Vertical wire arrays: what sidewall taper does to the optimal diameter

1. The result and its hidden premise

Take a periodic square array of vertical wires with circular cross-section. Each wire has diameter d, and neighbouring wires are separated edge to edge by a fixed spacing s > 0. A gate surrounds every wire. The gated perimeter density ρ is the gated circumference per unit of substrate area, so its unit is an inverse length.

One square cell holds one wire. The cell side is the pitch p = d + s, and therefore

ρ₀(d) = πd/(d + s)².   (1)

This density peaks at d = s, where it equals π/(4s). Section 4 proves this as the special case of zero taper.

STOP AND PREDICT. The symbol d occurs twice in (1), once in the numerator and once in the denominator. Does it describe the same part of the wire both times?

The numerator needs the diameter where the gate sits. The denominator needs the diameter where the spacing s is measured. Equation (1) uses one symbol for both, which assumes that the two diameters are equal, as they are when the sidewalls are vertical. This guide drops that assumption and keeps all the others.

2. A wire with sloping walls

Let each wire be a truncated cone of height H that narrows upward. Its wall makes an acute angle θ with the vertical. The gate covers a band of length L ≤ H, centred at half the wire height. The following conventions hold from here on:

• d is the diameter at half height, the centre of the gate.
• s is the edge-to-edge spacing at the base, where the wires are widest and closest together.
• H, θ and s stay fixed while d is varied.

At height z above the base the diameter is

d(z) = d + (H − 2z) tan θ.

It is convenient to define the taper length

w = H tan θ.

The base diameter is then d + w, and the top diameter is d − w. A wire with a positive top diameter requires d > w.

STOP AND PREDICT. The circumference now varies along the gate. Which diameter belongs in the numerator?

Define the gated circumference as the average of πd(z) over the height of the gate. The term (H − 2z) tan θ is positive below half height and negative above it, with equal magnitudes at equal distances from the centre. Its average over the centred gate is zero. The gated circumference is therefore πd, whatever the value of L.

3. The corrected density

The pitch is the base diameter plus the base spacing:

p = (d + w) + s.

With one wire per cell,

ρ(d) = πd/(d + s + w)².   (2)

Setting w = 0 returns (1). The taper has left the numerator alone and enlarged the pitch by w.

STOP AND PREDICT. Will the best gate diameter become smaller, to win back area, or larger?

Compare the tapered and the straight array at the same d:

ρ(d)/ρ₀(d) = [(d + s)/(d + s + w)]² = [1 − w/(d + s + w)]².

This ratio rises with d, so the taper costs a thin wire a larger fraction of its density than a thick one. At d = s the straight-wire curve ρ₀ is flat. Multiplying it by a rising factor gives a curve that still climbs there. The logarithmic slope of (2) confirms this:

d(ln ρ)/dd at d = s is 1/s − 2/(2s + w) = w/[s(2s + w)] > 0.

The density can still be raised by making the wire thicker than s.

4. Locating the new peak

Write b = s + w, so that ρ = πd/(d + b)². The square in the denominator can be rearranged with

(d + b)² = (d − b)² + 4bd.

Dividing by d gives

ρ(d) = π/[4b + (d − b)²/d].   (3)

STOP AND PREDICT. Read the maximum from (3) without differentiating.

The term (d − b)²/d is positive for every positive d except d = b, where it vanishes. The denominator is then smallest and the density largest. Hence

d* = s + w,   ρ* = π/[4(s + w)].   (4)

This diameter satisfies d* > w, so the wire has a positive top diameter. For w = 0 the same argument proves the straight-wire result, d = s and ρ = π/(4s).

The optimum has a simple geometric reading. The gap between wires at half height is p − d = s + w, which equals d*. The rule "diameter equals gap" thus survives at the gate plane. At the top of the wire the diameter is d* − w = s, equal to the gap at the base.

5. The first correction

Let u = w/s. The peak density in (4), divided by the straight-wire value, is

ρ*/[π/(4s)] = 1/(1 + u) = 1 − u + u²/(1 + u).   (5)

The first correction to the peak density is therefore the relative change

−u = −w/s = −(H/s) tan θ.

The last term in (5) is the complete remainder. It is positive, so the first correction overstates the loss. The shift of the optimal diameter is +w, with no higher terms in w.

STOP AND PREDICT. Two things changed: the curve dropped, and its peak moved. How much of the first-order loss comes from the movement of the peak?

Hold d at s and differentiate ln ρ with respect to w at w = 0. The result is −2/(2s) = −1/s, which already gives the full first correction −w/s. The movement of the peak contributes nothing at first order, because ρ₀ has zero slope at d = s.

6. Size in a model array

Consider a model laboratory array with s = 100 nm. Let the wire height be an assumed 300 nm and the wall angle an assumed 2° from the vertical. The taper length is

w = H tan θ = 10.5 nm,

and u = 0.105.

STOP AND PREDICT. Before reading on, use (4) and (5) to estimate the new diameter and the fractional loss of density.

Straight walls:
• optimal gate diameter: 100 nm
• pitch: 200 nm
• peak density: 0.007854 nm⁻¹

Tapered walls:
• optimal gate diameter: 110.5 nm
• pitch: 221.0 nm
• peak density: 0.007109 nm⁻¹

The first correction predicts a density loss of 10.5%. The full expression (4) gives 9.48%. The difference, 0.993 percentage points, is the remainder in (5). These values belong to the model with its assumed height and angle.

Equation (4) moves the peak from d = s to d = s + w and lowers it. The plot shows this with the density (2) against the gate diameter, for straight walls and for walls at 2° from the vertical, with s = 100 nm and H = 300 nm held fixed. The tapered curve lies below the straight one throughout, and it is still rising at d = s, where the straight one is flat.

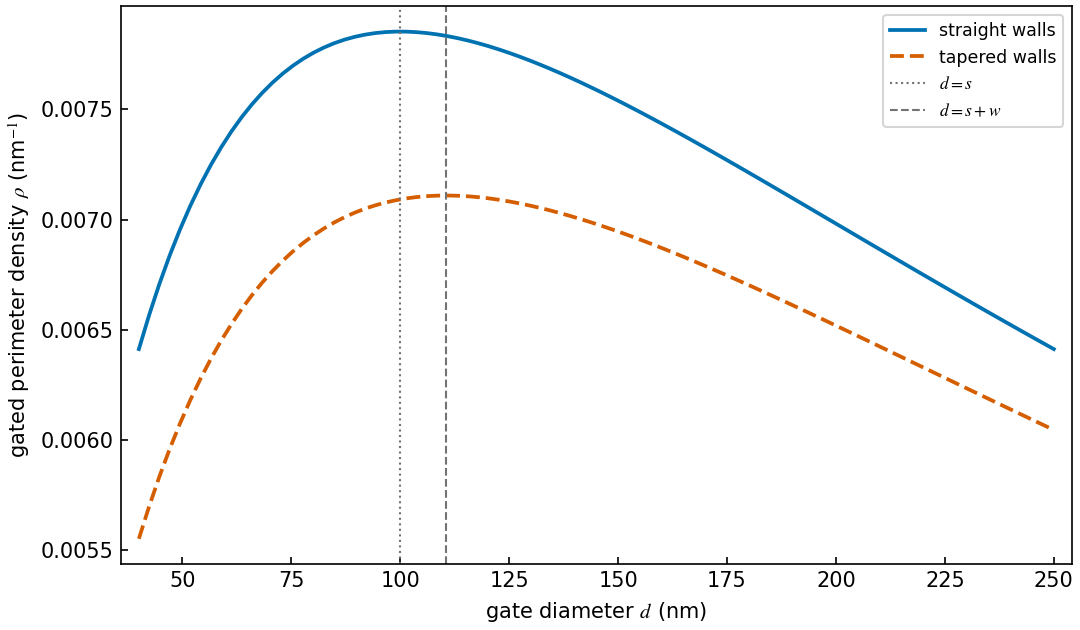

7. What if the old rule is kept?

Suppose a designer knows about the taper but still sets a diameter equal to s. The instruction is incomplete until it says where that diameter is measured.

Case A: the gate diameter is s. Equation (2) gives ρ = πs/(2s + w)². Relative to the best tapered array,

ρ/ρ* = 4s(s + w)/(2s + w)² = 1 − w²/(2s + w)².

The avoidable loss is w²/(2s + w)², which is second order in w. In the model array it is 0.248%.

Case B: the base diameter is s. The gate diameter is then s − w, and the pitch is 2s. A positive top diameter requires s > 2w, which the model array satisfies. The density is

ρ = π(s − w)/(4s²).

STOP AND PREDICT. Is the avoidable loss in case B also second order?

Divide by ρ* from (4):

ρ/ρ* = (s − w)(s + w)/s² = 1 − w²/s².

It is again second order, and in the model array it amounts to 1.10%. The ratio of the two avoidable losses, B to A, is (2s + w)²/s² = (2 + u)². This exceeds 4 for any positive taper.

The two kinds of loss have different origins. The loss in (5) is first order and remains after d has been optimised. The losses in cases A and B come from missing the optimum, and choosing d = s + w at the gate removes them.

8. Check your understanding

Problem 1. Keep the spacing and the assumed height of the model array. At which wall angle is the optimised density 5% below the straight-wire peak?

Answer. Let q be the fractional loss. From (4), q = w/(s + w), so w = qs/(1 − q). The angle follows from tan θ = w/H and equals 1.005°. The first correction alone would set w = qs and give 0.9548°. That estimate is smaller because the first correction overstates the loss at a given angle.

Problem 2. Suppose the fixed spacing s is measured at half height instead of at the base. What is the correction now?

Answer. The pitch becomes p = d + s, and the gated circumference is still πd. Equation (1) returns unchanged, with its peak at d = s and its value π/(4s). The base gap is then s − w, so the wires stay separate if w < s. The correction has vanished because the diameter and the spacing are once more taken at the same height.

Problem 3. Suppose the wires widen upward, and s is the spacing at the top. Does (2) change?

Answer. The widest diameter is again d + w, now at the top, and the pitch is again d + w + s. The average circumference over the centred gate remains πd. Equation (2) and the optimum (4) therefore hold without change.